# Reading the optimum absorber loss from two zeros of transmitted power

An InGaAs membrane is bonded on a silicon waveguide. Light enters in the silicon, couples into the membrane and is absorbed there. Two parameters govern the device: the coupling rate $\kappa$ between the guides and the power loss $\alpha$ of the membrane mode. The task is to infer both from transmission data, and then to decide whether more absorption would make the light decay faster.

## The data

A series of devices differs in membrane length $z$. For each one, the power leaving in the silicon guide is divided by the power entering it. The values below were made for this exercise and rounded as data are. The uncertainties are standard uncertainties, and the three errors are taken as independent.

| Quantity | Value | Uncertainty |
|---|---|---|
| Length at the first zero of silicon power, $z_1$ | 105 µm | 1 µm |
| Length at the second zero, $z_2$ | 275 µm | 1 µm |
| Power fraction at the maximum between the zeros, $P$ | 0.08 | 0.01 |

The two zeros will fix the two parameters. The power reading then tests the model.

## The model

Let $|a|^2$ be the power in the silicon guide and $|b|^2$ the power in the membrane, both divided by the input power. The guides are phase matched, so their common propagation factor is removed. With time dependence $e^{-i\omega t}$ and real $\kappa>0$,

$$\frac{da}{dz}=i\kappa b,\qquad \frac{db}{dz}=i\kappa a-\frac{\alpha}{2}b .$$

The premises are a lossless silicon guide, constant $\kappa$ and $\alpha$ along the membrane, no reflections, and $a(0)=1$, $b(0)=0$. The factor $\alpha/2$ makes $\alpha$ a power loss, because the equations give

$$\frac{d}{dz}\left(|a|^2+|b|^2\right)=-\alpha|b|^2 .$$

Eliminating $b$ and writing $g=\alpha/4$ gives

$$a''+2g\,a'+\kappa^2a=0,\qquad a(0)=1,\quad a'(0)=0 .$$

The trial solution $e^{\lambda z}$ has the exponents $\lambda=-g\pm\sqrt{g^2-\kappa^2}$. There are three cases.

**Loss below $4\kappa$.** With $q=\sqrt{\kappa^2-g^2}$,

$$a=e^{-gz}\left(\cos qz+\frac{g}{q}\sin qz\right),\qquad b=\frac{i\kappa}{q}e^{-gz}\sin qz .$$

**Loss equal to $4\kappa$.** Here $a=(1+\kappa z)e^{-\kappa z}$ and $b=i\kappa z\,e^{-\kappa z}$.

**Loss above $4\kappa$.** With $s=\sqrt{g^2-\kappa^2}$,

$$a=e^{-gz}\left(\cosh sz+\frac{g}{s}\sinh sz\right).$$

In the second and third cases $a$ is positive at every $z\ge0$. The silicon power then has no zero. The observed zeros therefore place the device in the first case, $\alpha<4\kappa$, before any number is computed.

## From zeros to parameters

In the first case $a=0$ requires $\cot qz=-g/q$. Successive solutions are $\pi/q$ apart, and the first one has $qz_1$ between $\pi/2$ and $\pi$. Define

$$D=z_2-z_1,\qquad \theta=\frac{\pi z_1}{D}.$$

Then $q=\pi/D$ and $\theta=qz_1$. Since $\cot\theta=-g/q$ and $\kappa^2=q^2+g^2$, it follows that $\sin\theta=q/\kappa$. The inversion is closed:

$$\kappa=\frac{\pi}{D\sin\theta},\qquad \alpha=-\frac{4\pi}{D}\cot\theta,\qquad r\equiv\frac{\alpha}{4\kappa}=-\cos\theta .$$

The ratio $r$ depends on the ratio of the two lengths alone. Without loss, $z_1$ would equal $D/2$. Loss delays the first zero relative to the spacing, and this delay carries the information about $\alpha$.

The data give $D=$ 170 µm and $z_1/D=$ 0.618. This lies between $1/2$ and 1, as the model requires. Hence $\theta=$ 1.94 rad, and

- $\kappa=$ 0.0198 µm⁻¹,
- $\alpha=$ 0.0286 µm⁻¹,
- $r=$ 0.361.

## How errors in the lengths carry through

Differentiating $\theta$ gives

$$d\theta=\frac{\pi}{D^2}\left(z_2\,dz_1-z_1\,dz_2\right).$$

Let $c=-\cot\theta=g/q$, which is positive here. Logarithmic differentiation of the two parameters gives

$$\frac{d\kappa}{\kappa}=\frac{dz_1-dz_2}{D}+c\,d\theta,\qquad
\frac{d\alpha}{\alpha}=\frac{dz_1-dz_2}{D}+\left(c+\frac1c\right)d\theta .$$

The extra term $1/c$ makes $\alpha$ more sensitive than $\kappa$ to the lengths. Collect the coefficients as

$$k_j=\frac1D+\frac{\pi c\,w_j}{D^2},\qquad
m_j=\frac1D+\frac{\pi(c+1/c)\,w_j}{D^2},\qquad w_1=z_2,\quad w_2=z_1 .$$

Then $d\kappa/\kappa=k_1dz_1-k_2dz_2$ and $d\alpha/\alpha=m_1dz_1-m_2dz_2$. For independent length errors of equal standard uncertainty $\sigma$, to first order,

$$\frac{\sigma_\kappa}{\kappa}=\sigma\sqrt{k_1^2+k_2^2},\qquad
\frac{\sigma_\alpha}{\alpha}=\sigma\sqrt{m_1^2+m_2^2}.$$

The ratio needs its own line, because the errors of $\kappa$ and $\alpha$ come from the same two lengths. From $dr=\sin\theta\,d\theta$,

$$\sigma_r=\frac{\pi\sin\theta}{D^2}\,\sigma\sqrt{z_1^2+z_2^2}.$$

| Inferred quantity | Value | Standard uncertainty | Relative uncertainty |
|---|---|---|---|
| $\kappa$ | 0.0198 µm⁻¹ | 0.0004 µm⁻¹ | 2.0 % |
| $\alpha$ | 0.0286 µm⁻¹ | 0.0029 µm⁻¹ | 10 % |
| $r=\alpha/(4\kappa)$ | 0.361 | 0.030 | 8.3 % |

The correlation coefficient of $\kappa$ and $\alpha$ is

$$\rho=\frac{k_1m_1+k_2m_2}{\sqrt{(k_1^2+k_2^2)(m_1^2+m_2^2)}},$$

which is 0.991 here. Being positive, it makes the relative uncertainty of $r$ smaller than the value 10 % obtained by adding the two relative uncertainties in quadrature as if they were independent.

A common length error behaves differently. If both lengths are read too large by $\delta$, then $D$ is unchanged and $\theta$ is too large by $\pi\delta/D$. To first order, $r$ is too large by $\pi\delta\sin\theta/D$. For $\delta=$ 1 µm this is 0.017. The relative shift of $\alpha$ is $(c+1/c)\pi\delta/D$, or 5.5 %. The uncertainties in the table exclude such a shift.

## Testing the model with the power reading

Between the zeros, the silicon power has its maximum where $a'=0$. Since $a'=i\kappa b$, this happens at $qz=\pi$, that is, at $z=D$. There

$$P=e^{-2\pi g/q}=e^{-2\pi c}.$$

The power reading thus gives $c$ without using the zeros:

$$c_P=-\frac{\ln P}{2\pi},\qquad \sigma_{c_P}=\frac{\sigma_P}{2\pi P}.$$

The result is $c_P=$ 0.402 ± 0.020. The zeros give $c=$ 0.387 ± 0.037, where $\sigma_c=(1+c^2)\sigma_\theta$ and $\sigma_\theta=\pi\sigma\sqrt{z_1^2+z_2^2}/D^2$. The difference is 0.35 combined standard uncertainties. At less than one such uncertainty, it gives no reason to reject the model.

The power reading also offers a second route to the loss. Combining $P$ with the spacing $D$ gives

$$\alpha=-\frac{2\ln P}{D},\qquad
\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\frac{2\sigma^2}{D^2}+\left(\frac{\sigma_P}{P\ln P}\right)^2 .$$

This yields $\alpha=$ 0.0297 ± 0.0015 µm⁻¹. Its uncertainty is smaller than that of the value from the zeros alone. The calculations below keep the latter, so that the power reading remains an independent test.

## What the parameters say about the optimum loss

Define the asymptotic power decay rate by

$$\Gamma=-\lim_{z\to\infty}\frac1z\ln\left(|a|^2+|b|^2\right).$$

Twice the decay rate of the slower exponential gives

$$\Gamma=\begin{cases}\alpha/2, & \alpha\le4\kappa,\\[4pt] 2\left(g-\sqrt{g^2-\kappa^2}\right)=\dfrac{2\kappa^2}{g+\sqrt{g^2-\kappa^2}}, & \alpha\ge4\kappa .\end{cases}$$

At $\alpha=4\kappa$ the polynomial factors in $a$ and $b$ do not change the limit. The first branch rises with $\alpha$. The denominator in the second branch grows with $g$, so that branch falls. At fixed $\kappa$ and maintained phase matching, the maximum is therefore

$$\alpha_{\rm opt}=4\kappa,\qquad \Gamma_{\max}=2\kappa .$$

For $\alpha\gg4\kappa$ the denominator tends to $2g=\alpha/2$, which gives $\Gamma\to4\kappa^2/\alpha$. Strong absorption then slows the removal of light from the silicon.

For the inferred device, $\alpha_{\rm opt}=$ 0.0793 ± 0.0016 µm⁻¹. The present rate is $\Gamma=\alpha/2=$ 0.0143 µm⁻¹, and the maximum is 0.0396 µm⁻¹. Their ratio is $1/r=$ 2.77 ± 0.23. More absorption would speed up the asymptotic decay, up to the optimum.

Overshoot has a calculable limit. A loss $\alpha'>4\kappa$ gives the same $\Gamma$ as the present $\alpha<4\kappa$ when $g$ is the slower decay rate at $\alpha'$. Inserting $\lambda=-g$ into $\lambda^2+(\alpha'/2)\lambda+\kappa^2=0$ gives

$$\alpha'=\frac{\alpha}{2}+\frac{8\kappa^2}{\alpha},$$

or 0.124 µm⁻¹. Losses between $\alpha$ and $\alpha'$ give a faster asymptotic decay than the present device. Losses above $\alpha'$ give a slower one.

## Applying the result to a detector of finite length

A detector of length $L$ leaves the power fraction $T=|a(L)|^2+|b(L)|^2$ unabsorbed. At $\alpha=4\kappa$,

$$T=e^{-2\kappa L}\left[(1+\kappa L)^2+(\kappa L)^2\right].$$

For $L=$ 200 µm this is 1.46 %, against 8.16 % for the present loss, computed from the first-case solution. Raising the loss to $4\kappa$ reduces the unabsorbed power at this length.

The largest asymptotic rate still does not guarantee the smallest $T$ at finite $L$. Choose instead the loss that makes $qL=\pi$. This is possible when $\kappa L>\pi$, which holds here, and it gives

$$\alpha_L=4\sqrt{\kappa^2-\frac{\pi^2}{L^2}},\qquad T=e^{-\alpha_LL/2}.$$

With $\alpha_L=$ 0.0483 µm⁻¹, the unabsorbed fraction is 0.796 %, less than at $4\kappa$. As $L\to\infty$, $\alpha_L$ tends to $4\kappa$. For a detector of specified length, the quantity to minimise is therefore $T(L)$, with the inferred $\kappa$ as input; $4\kappa$ is the loss that maximises the asymptotic rate.

The unabsorbed fraction $T$ falls to a minimum between $\alpha_L$ and $4\kappa$, then rises again as the loss grows. It is plotted against the membrane loss $\alpha$, with the length fixed at $L=$ 200 µm and the coupling rate at the inferred $\kappa=$ 0.0198 µm⁻¹.

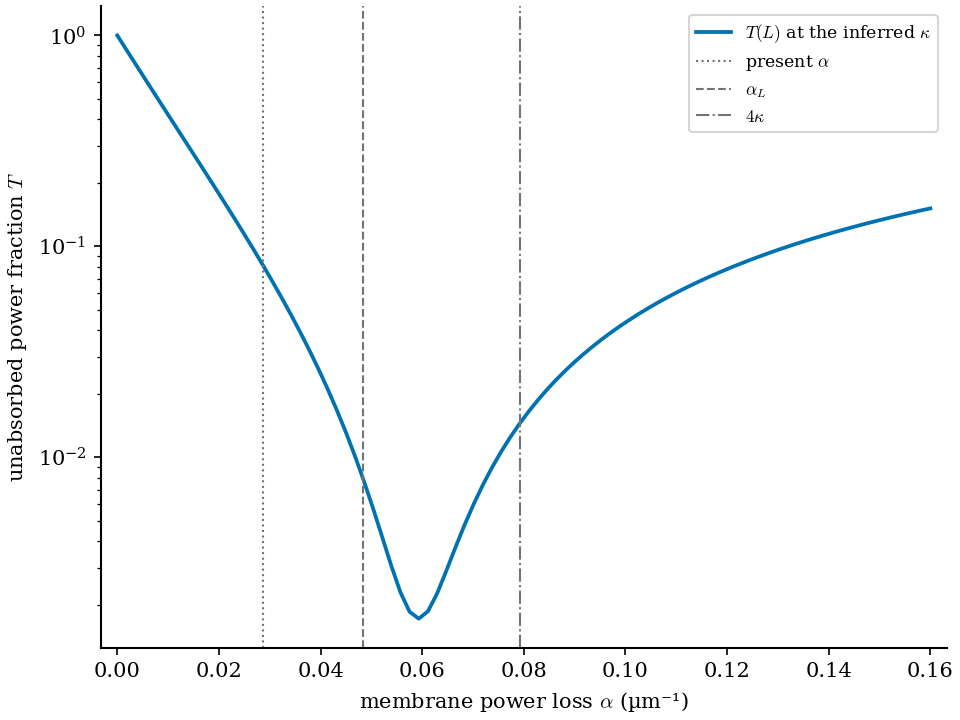

